\section*{Why does a wet porous film pull on its wafer when the vapour pressure is lowered?}

\textbf{Question.} Between two deposition steps, a wafer carrying a porous interlayer dielectric sits in the vapour of a solvent, and the pores are full of condensed liquid. Lowering the vapour pressure $p$ below the saturation pressure $p_{\mathrm{sat}}$ is supposed to change the in-plane stress of the film by
\begin{equation}\label{eq:claim}
\Delta\sigma=-B\,\frac{1-2\nu}{1-\nu}\,\frac{RT}{V_m}\,\ln\frac{p}{p_{\mathrm{sat}}},
\end{equation}
where $B$ is the Biot coefficient, $\nu$ the drained Poisson ratio, $R$ the gas constant, $T$ the temperature and $V_m$ the molar volume of the liquid. The liquid occupies a fraction $\phi$ of the film, so why is the prefactor $B$ and not $\phi$? Suction should shrink the film, so why is the stress tensile? Why do the stiffness, the surface tension and the pore size not appear? Is there a model small enough to solve by hand that gives this formula, with numbers for the stress and the wafer curvature?

\bigskip
\textbf{Answer.} A hollow elastic sphere with two degrees of freedom gives it: one for the thickness of the film and one for the breathing of the pore. Below I solve this model as a $2\times2$ linear system, without using $B$ or $\nu$. I then compute $B$ and $\nu$ for the same sphere and compare the result with the general law.

\subsection*{Premises and conventions}

The film lies in the $xy$ plane and $z$ is its normal. Stress is positive in tension and pressure is positive in compression. The reference state is the filled film in equilibrium with saturated vapour, taken to be free of stress. All strains, all stresses and the pore pressure $P$ are measured from this state, so $P=0$ at saturation.

\begin{enumerate}
\item The solid is homogeneous, isotropic and linearly elastic, with bulk modulus $K_s$ and shear modulus $G_s$. Strains are small and the temperature is constant.
\item The pores are connected and stay full. The liquid is incompressible and is in equilibrium with its pure vapour, which is an ideal gas.
\item The liquid acts on the pore walls through its pressure. The walls are given no surface stress that changes with $P$ or with strain, and the solid takes up no solvent.
\item The film is laterally uniform and bonded to a substrate that holds its in-plane strains at zero.
\item The load on the upper face does not change, so $\sigma_{zz}=\sigma_{xz}=\sigma_{yz}=0$. The term that this omits, the change of the gas pressure on that face, is computed further down.
\end{enumerate}

\subsection*{The pressure in the liquid}

At saturation the liquid and the vapour have the same chemical potential. Away from saturation, the molar chemical potential of the liquid changes by $V_mP$ and that of the vapour by $RT\ln(p/p_{\mathrm{sat}})$. Equating the two changes gives the Kelvin pressure,
\begin{equation}\label{eq:kelvin}
P=\frac{RT}{V_m}\ln\frac{p}{p_{\mathrm{sat}}},
\end{equation}
which is negative for $p<p_{\mathrm{sat}}$.

Let the liquid meet the vapour in cylindrical pore mouths of radius $r_m$, with surface tension $\gamma$ and zero contact angle. By the Young--Laplace law, a meniscus pinned in such a mouth supports an excess of gas pressure over liquid pressure of up to $2\gamma/r_m$. That excess is $(p-p_{\mathrm{sat}})-P$, which is at most $-P$. Provided that no bubble forms inside the film, the pores therefore stay full in the range
\begin{equation}\label{eq:range}
\exp\left(-\frac{2\gamma V_m}{r_mRT}\right)\le\frac{p}{p_{\mathrm{sat}}}\le1 .
\end{equation}
The surface tension and the mouth radius set this range. Within it the menisci adjust their curvature to the pressure that the vapour imposes, which is why $\gamma$ and $r_m$ are absent from \eqref{eq:kelvin}.

\subsection*{One cell and its energy}

Take a sphere of radius $b$ with a concentric pore of radius $a$, so that the porosity is $\phi=a^3/b^3$. The model film is filled with such cells, of graded sizes and equal $\phi$, all small compared with its thickness. The pores communicate through channels to which the model gives no volume and no effect on the stiffness.

With $\mathbf{x}$ measured from the centre of a cell and $r=|\mathbf{x}|$, restrict the displacement of the solid to
\begin{equation}\label{eq:u}
\mathbf{u}=\mathsf{E}\,\mathbf{x}+\xi\left(\frac{b^3}{r^3}-1\right)\mathbf{x}.
\end{equation}
The constant symmetric tensor $\mathsf{E}$ is the macroscopic strain of the film, and the number $\xi$ is the amplitude of the breathing mode. The breathing term vanishes at $r=b$. The surface of every cell thus follows the same uniform strain, and the cells still fit together when each centre moves with that strain.

Write $\theta=\mathrm{tr}\,\mathsf{E}$ for the macroscopic dilatation, $\mathsf{E}'=\mathsf{E}-\tfrac13\theta\,\mathsf{1}$ for the deviator, and $\mathbf{n}=\mathbf{x}/r$. Differentiating \eqref{eq:u} gives the dilatation and the deviator of the local strain $\varepsilon$ in the solid:
\begin{equation}\label{eq:strain}
\mathrm{tr}\,\varepsilon=\theta-3\xi,\qquad
\varepsilon'=\mathsf{E}'+\xi\,\frac{b^3}{r^3}\,(\mathsf{1}-3\mathbf{n}\mathbf{n}).
\end{equation}
The elastic energy density is $\tfrac12K_s(\mathrm{tr}\,\varepsilon)^2+G_s\,\varepsilon':\varepsilon'$, where the colon denotes the sum over products of corresponding components. Since $(\mathsf{1}-3\mathbf{n}\mathbf{n}):(\mathsf{1}-3\mathbf{n}\mathbf{n})=6$,
\begin{equation}
\varepsilon':\varepsilon'=\mathsf{E}':\mathsf{E}'-6\xi\,\frac{b^3}{r^3}\,\mathbf{n}\cdot\mathsf{E}'\mathbf{n}+6\xi^2\,\frac{b^6}{r^6}.
\end{equation}
The middle term averages to zero over directions, because $\mathbf{n}\mathbf{n}$ averages to $\tfrac13\mathsf{1}$ and $\mathsf{E}'$ has no trace. The last term, integrated over the shell and divided by the cell volume, needs
\begin{equation}
\frac{3}{b^3}\int_a^b\frac{b^6}{r^6}\,r^2\,dr=\frac{1-\phi}{\phi}.
\end{equation}
The elastic energy per unit volume of film is therefore
\begin{equation}\label{eq:w}
w=(1-\phi)\left[\tfrac12K_s(\theta-3\xi)^2+G_s\,\mathsf{E}':\mathsf{E}'+\frac{6G_s}{\phi}\xi^2\right].
\end{equation}
The radii have dropped out in favour of their ratio, so cells of all sizes behave alike.

The change of pore volume per unit volume of film is the dilatation of the cell minus the share taken by the solid:
\begin{equation}\label{eq:v}
v=\theta-(1-\phi)(\theta-3\xi)=\phi\,\theta+3(1-\phi)\xi .
\end{equation}
The vapour is a reservoir that holds $P$ fixed, and the liquid does the work $Pv$ on the walls. Equilibrium is thus the minimum of
\begin{equation}\label{eq:g}
g=w-Pv
\end{equation}
over the coordinates that are free to move. The macroscopic stress is the derivative of $g$ with respect to $\mathsf{E}$:
\begin{equation}\label{eq:stress}
\sigma=(1-\phi)\left[K_s(\theta-3\xi)\,\mathsf{1}+2G_s\,\mathsf{E}'\right]-\phi P\,\mathsf{1}.
\end{equation}
By \eqref{eq:strain}, the bracket is the average stress in the solid, and $-P\,\mathsf{1}$ is the stress in the liquid. So $\sigma$ is the total force per unit area carried by both phases across a cut through the film, and this is the force that loads the wafer.

\subsection*{The bonded film: two equations}

The substrate imposes $E_{xx}=E_{yy}=E_{xy}=0$. The conditions $\sigma_{xz}=\sigma_{yz}=0$ and \eqref{eq:stress} remove the other two shears. What remains is the thickness strain $e=E_{zz}$ and the amplitude $\xi$, with $\theta=e$ and $\mathsf{E}':\mathsf{E}'=\tfrac23e^2$. Define
\begin{equation}
M_s=K_s+\tfrac43G_s,\qquad D=3\phi K_s+4G_s .
\end{equation}
Setting the derivatives of $g$ with respect to $e$ and $\xi$ to zero gives
\begin{equation}\label{eq:system}
(1-\phi)\begin{pmatrix}M_s&-3K_s\\-3K_s&3D/\phi\end{pmatrix}
\begin{pmatrix}e\\ \xi\end{pmatrix}
=P\begin{pmatrix}\phi\\3(1-\phi)\end{pmatrix}.
\end{equation}
The first row is the condition $\sigma_{zz}=0$, and the second is the condition that the normal stress in the solid, averaged over the pore wall, equals $-P$. The matrix, without the factor $1-\phi$, has positive diagonal entries and the positive determinant $12G_s(M_s+\phi K_s)/\phi$. The stationary point is therefore the minimum, and Cramer's rule gives
\begin{align}
e&=\frac{3\phi M_s}{4(1-\phi)G_s\,(M_s+\phi K_s)}\,P,\label{eq:e}\\
\xi&=\frac{\phi\,[(1-\phi)M_s+\phi K_s]}{4(1-\phi)G_s\,(M_s+\phi K_s)}\,P.\label{eq:A}
\end{align}
Both have the sign of $P$: under suction the film thins and the pores shrink.

To find the in-plane stress $\Delta\sigma=\sigma_{xx}=\sigma_{yy}$, subtract the $zz$ component of \eqref{eq:stress}, which is zero, from the $xx$ component. The isotropic terms cancel and leave
\begin{equation}\label{eq:link}
\Delta\sigma=-2(1-\phi)G_s\,e .
\end{equation}
Inserting \eqref{eq:e} and the Kelvin pressure gives the solution of the model,
\begin{equation}\label{eq:model}
\Delta\sigma=-\eta P=-\eta\,\frac{RT}{V_m}\ln\frac{p}{p_{\mathrm{sat}}},\qquad
\eta=\frac{3}{2}\,\frac{\phi M_s}{M_s+\phi K_s}.
\end{equation}
The coefficient $\eta$ is positive, so the stress is tensile below saturation. It is unchanged when $K_s$ and $G_s$ are multiplied by a common factor. As $\phi\to0$, the ratio $\eta/\phi$ tends to $3/2$ whatever the moduli of the solid.

\subsection*{The Biot coefficient and Poisson ratio of the same cell}

Now take the cell off the substrate and let $\mathsf{E}$ be arbitrary. The condition $\partial g/\partial\xi=0$ reads
\begin{equation}\label{eq:wall}
K_s(\theta-3\xi)-\frac{4G_s}{\phi}\xi=-P,
\end{equation}
so that
\begin{equation}\label{eq:Afree}
\xi=\frac{\phi\,(K_s\theta+P)}{D},\qquad
\theta-3\xi=\frac{4G_s\theta-3\phi P}{D}.
\end{equation}
Substitution in \eqref{eq:stress} eliminates the internal coordinate and leaves
\begin{equation}\label{eq:biot}
\sigma=K_d\theta\,\mathsf{1}+2G\,\mathsf{E}'-BP\,\mathsf{1},
\end{equation}
with
\begin{equation}\label{eq:constants}
K_d=\frac{4(1-\phi)K_sG_s}{D},\qquad G=(1-\phi)G_s,\qquad B=\frac{3\phi M_s}{D}.
\end{equation}
Equation \eqref{eq:biot} defines the Biot coefficient $B$ and the drained moduli $K_d$ and $G$. Drained means measured at fixed pore pressure, with liquid free to enter and leave. The drained Poisson ratio follows from the two moduli as for any isotropic body:
\begin{equation}\label{eq:nu}
\nu=\frac{3K_d-2G}{2(3K_d+G)}=\frac{6K_s-D}{12K_s+D}.
\end{equation}

The difference between $B$ and $\phi$ can be read from \eqref{eq:constants}:
\begin{equation}\label{eq:Bsplit}
B=\phi+\frac{3\phi(1-\phi)K_s}{D}.
\end{equation}
Hold the outer surface of the cell fixed and apply suction. The liquid itself carries the tension $-\phi P$, which is the first term. The pore wall also moves inward while the outer surface stays put, so the solid is dilated by $-3\phi P/D$, according to \eqref{eq:Afree}. The tension in the dilated solid is the second term, and it makes $B$ larger than $\phi$.

Freezing the breathing mode at $\xi=0$ in \eqref{eq:stress} gives instead $K_d=(1-\phi)K_s$, $G=(1-\phi)G_s$ and $B=\phi$, and $\nu$ becomes the Poisson ratio $\nu_s$ of the solid. The first row of \eqref{eq:system} and \eqref{eq:link} then give
\begin{equation}\label{eq:one}
\eta_1=\frac{2\phi G_s}{M_s}=\phi\,\frac{1-2\nu_s}{1-\nu_s}.
\end{equation}
This one-mode model has the form of \eqref{eq:claim}, but it cannot distinguish $B$ from $\phi$ or $\nu$ from $\nu_s$. The second mode is the one that separates them.

\subsection*{Comparison with the general statement}

For any isotropic porous body, a linear relation between stress, strain and pore pressure has the form \eqref{eq:biot}, whatever the shape of the pores. Isotropy allows one modulus for the dilatation and one for the deviator, and a scalar $P$ can produce no stress other than a multiple of the unit tensor.

Apply this law to the bonded film, and allow for a change $q$ of the gas pressure on the upper face. The two normal stresses are
\begin{align}
\sigma_{zz}&=\left(K_d+\tfrac43G\right)e-BP=-q,\\
\sigma_{xx}&=\left(K_d-\tfrac23G\right)e-BP .
\end{align}
The first form of \eqref{eq:nu} gives $(3K_d-2G)/(3K_d+4G)=\nu/(1-\nu)$ and $6G/(3K_d+4G)=(1-2\nu)/(1-\nu)$. Eliminating $e$ therefore yields
\begin{equation}\label{eq:general}
\sigma_{xx}=-B\,\frac{1-2\nu}{1-\nu}\,P-\frac{\nu}{1-\nu}\,q .
\end{equation}
With $q=0$, as in premise 5, and with $P$ from \eqref{eq:kelvin}, this is \eqref{eq:claim}.

For the cell, \eqref{eq:nu} gives $(1-2\nu)/(1-\nu)=3D/[2(3K_s+D)]$, and $K_s+\tfrac13D=M_s+\phi K_s$. Hence
\begin{equation}\label{eq:match}
B\,\frac{1-2\nu}{1-\nu}=\frac{3\phi M_s}{D}\cdot\frac{D}{2(M_s+\phi K_s)}=\eta .
\end{equation}
The two-mode solution \eqref{eq:model} and the general formula agree identically, for every porosity between $0$ and $1$ and all positive moduli of the solid.

The general law also explains the sign and the absence of a modulus. A detached film has $\sigma=0$ and, by \eqref{eq:biot}, takes the linear strain $BP/(3K_d)$ in every direction, which is a shrinkage under suction. The substrate has to stretch it back to its original width. The biaxial modulus for that stretch is $3K_d(1-2\nu)/(1-\nu)$, so
\begin{equation}\label{eq:misfit}
\Delta\sigma=-\frac{3K_d(1-2\nu)}{1-\nu}\cdot\frac{BP}{3K_d}.
\end{equation}
The stress is tensile because the shrinkage is prevented. At fixed $B$ and $\nu$, a stiffer film shrinks less and is harder to stretch by the same factor, so $K_d$ cancels.

A second general relation tests the constants of the cell. Apply the same pressure $P$ in the pores and on the outside of a body made of one homogeneous solid. The solid is then uniformly compressed, with $\theta=-P/K_s$ and $\sigma=-P\,\mathsf{1}$, and \eqref{eq:biot} requires
\begin{equation}\label{eq:BK}
B=1-\frac{K_d}{K_s}.
\end{equation}
The constants \eqref{eq:constants} satisfy this relation, since the uniform compression is the field \eqref{eq:u} with $\xi=0$.

\subsection*{What the restriction to two modes affects}

For a pure dilatation, the field \eqref{eq:u} is a sum of multiples of $\mathbf{x}$ and $\mathbf{x}/r^3$. Each has constant divergence and no curl, so it satisfies the equilibrium equations of elasticity in the shell. Its radial stress is
\begin{equation}
\sigma_{rr}=K_s(\theta-3\xi)-4G_s\xi\,\frac{b^3}{r^3}.
\end{equation}
At $r=a$, the boundary condition $\sigma_{rr}=-P$ is \eqref{eq:wall}. At $r=b$, the traction is normal and has the same value in every cell, so neighbouring cells are in equilibrium with each other. Thus $K_d$ and $B$ keep their values when the restriction on the displacement is lifted.

For a shear at $P=0$, the field \eqref{eq:u} is an admissible trial field. By the theorem of minimum potential energy, the unrestricted assembly of cells, taken to be isotropic, has a shear modulus of at most $(1-\phi)G_s$. Since
\begin{equation}
\frac{\partial}{\partial G}\,\frac{6GB}{3K_d+4G}=\frac{18K_dB}{(3K_d+4G)^2}>0,
\end{equation}
the coefficient $\eta$ of \eqref{eq:model} is an upper bound on that of the unrestricted assembly. Equation \eqref{eq:claim} holds for both, each with its own $\nu$.

\subsection*{Numbers for a model dielectric}

For the film I assume $\phi=0.3$, $K_s=10$~GPa and $G_s=6$~GPa. For the solvent I assume $V_m=60$~cm$^3$/mol, $\gamma=0.02$~N/m and $p_{\mathrm{sat}}=6$~kPa, and for the mouths I assume $r_m=2$~nm. The temperature is $300$~K and the film thickness is $h=500$~nm. All the results below belong to this model system.

The auxiliary moduli are $M_s=18$~GPa and $D=33$~GPa, and the constants of the film are as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
 & one mode & two modes\\
\hline
$K_d$ (GPa) & $7$ & $5.09$\\
$G$ (GPa) & $4.20$ & $4.20$\\
$B$ & $0.300$ & $0.491$\\
$\nu$ & $0.250$ & $0.176$\\
$B(1-2\nu)/(1-\nu)$ & $0.200$ & $0.386$\\
$-\Delta\sigma/P$, solved directly & $0.200$ & $0.386$\\
\hline
\end{tabular}
\end{center}

The last two rows agree in each column. Letting the pore breathe multiplies the stress by $1.93$.

The pressure scale is $RT/V_m=41.6$~MPa and the menisci support up to $20$~MPa, so the range \eqref{eq:range} extends down to $p/p_{\mathrm{sat}}=0.618$. At $p/p_{\mathrm{sat}}=0.8$ the pore pressure is $P=-9.28$~MPa. Equations \eqref{eq:e} and \eqref{eq:A} give $e=-0.0426$\,\% and $\xi=-0.0123$\,\%, and the pore volume changes by $v/\phi=-0.129$\,\%. The in-plane stress is
\begin{equation}
\Delta\sigma=3.58\ \mathrm{MPa}.
\end{equation}
In the decomposition \eqref{eq:stress}, the liquid carries $2.78$~MPa of this and the solid carries $0.795$~MPa. The gas-pressure term of \eqref{eq:general}, with $q=p-p_{\mathrm{sat}}$, would add $0.257$~kPa, which is less than a thousandth of $\Delta\sigma$.

The porosity $\phi$ is varied in the figure, which shows $\Delta\sigma$ at $p/p_{\mathrm{sat}}=0.8$ with $K_s=10$~GPa, $G_s=6$~GPa and the same solvent and temperature. The two-mode stress, which coincides with \eqref{eq:claim}, lies above the one-mode stress throughout. Writing $\phi$ in place of $B$ while keeping the drained $\nu$ loses most of this difference: at $\phi=0.3$ it gives $2.19$~MPa, against $3.58$~MPa for two modes and $1.86$~MPa for one.

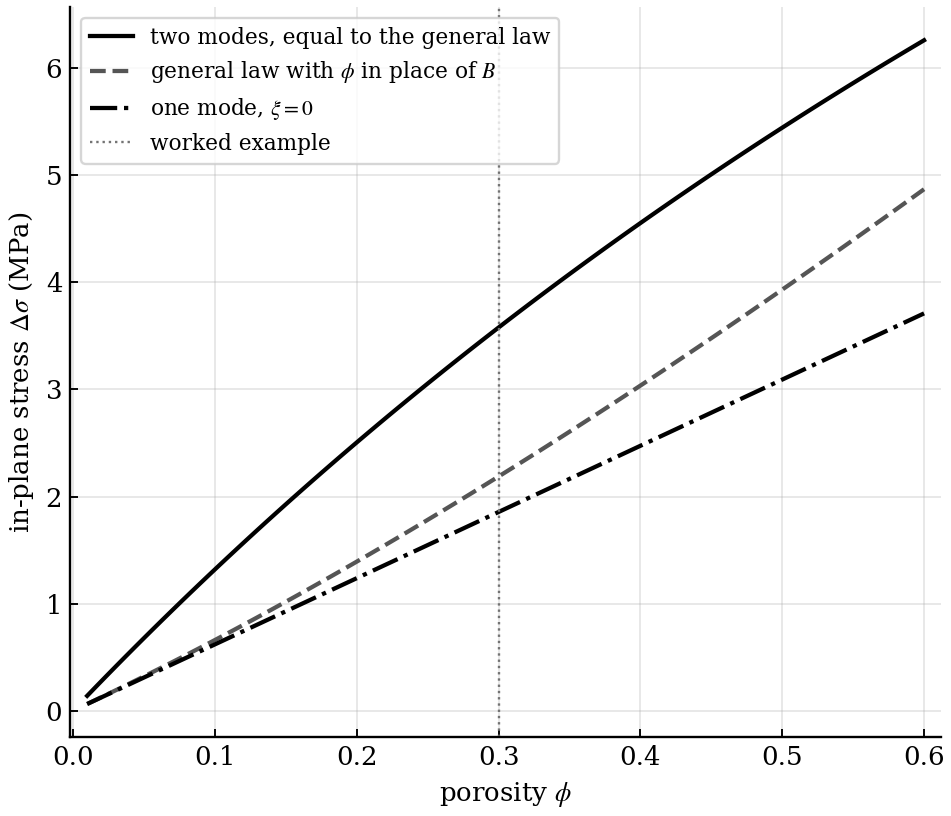

Let the wafer be an elastic plate of thickness $t=0.3$~mm with an assumed biaxial modulus $M_w=180$~GPa. For a film that is thin and compliant compared with the wafer, and for deflections small compared with $t$, Stoney's formula gives the change of curvature
\begin{equation}\label{eq:stoney}
\Delta\kappa=\frac{6\Delta\sigma\,h}{M_wt^2},
\end{equation}
counted positive when the film side becomes concave. The thickness changes by $\Delta h=eh$. The last row of the following table is the lower end of the range \eqref{eq:range}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$p/p_{\mathrm{sat}}$ & $P$ (MPa) & $\Delta\sigma$ (MPa) & $\Delta h$ (nm) & $\Delta\kappa$ (km$^{-1}$)\\
\hline
$0.9$ & $-4.38$ & $1.69$ & $-0.101$ & $0.313$\\
$0.8$ & $-9.28$ & $3.58$ & $-0.213$ & $0.663$\\
$0.7$ & $-14.8$ & $5.72$ & $-0.340$ & $1.06$\\
$0.618$ & $-20$ & $7.71$ & $-0.459$ & $1.43$\\
\hline
\end{tabular}
\end{center}

\subsection*{What a curvature measurement determines}

For an isotropic film under the five premises, the stress is a linear function of $\ln(p/p_{\mathrm{sat}})$ with slope $-\eta RT/V_m$, which is $-16.0$~MPa in the example. With $h$, $t$, $M_w$, $T$ and $V_m$ known, the curvature therefore determines the product $\eta=B(1-2\nu)/(1-\nu)$, but not its two factors separately.

The thickness change supplies a second constant. Subtracting the two normal stresses of the general law at $q=0$ gives $\Delta\sigma=-2Ge$ for any isotropic film, so $G=-\Delta\sigma/(2e)$. If $K_s$ is known as well, inserting \eqref{eq:BK} in $\eta=6GB/(3K_d+4G)$ and solving for $K_d$ gives
\begin{equation}
K_d=\frac{(6-4\eta)\,G}{3\eta+6G/K_s}.
\end{equation}
Applied to the stress and thickness strain of the example, these relations return $G=4.20$~GPa and $K_d=5.09$~GPa. Equations \eqref{eq:BK} and \eqref{eq:nu} then give $B=0.491$ and $\nu=0.176$, the constants of the two-mode cell.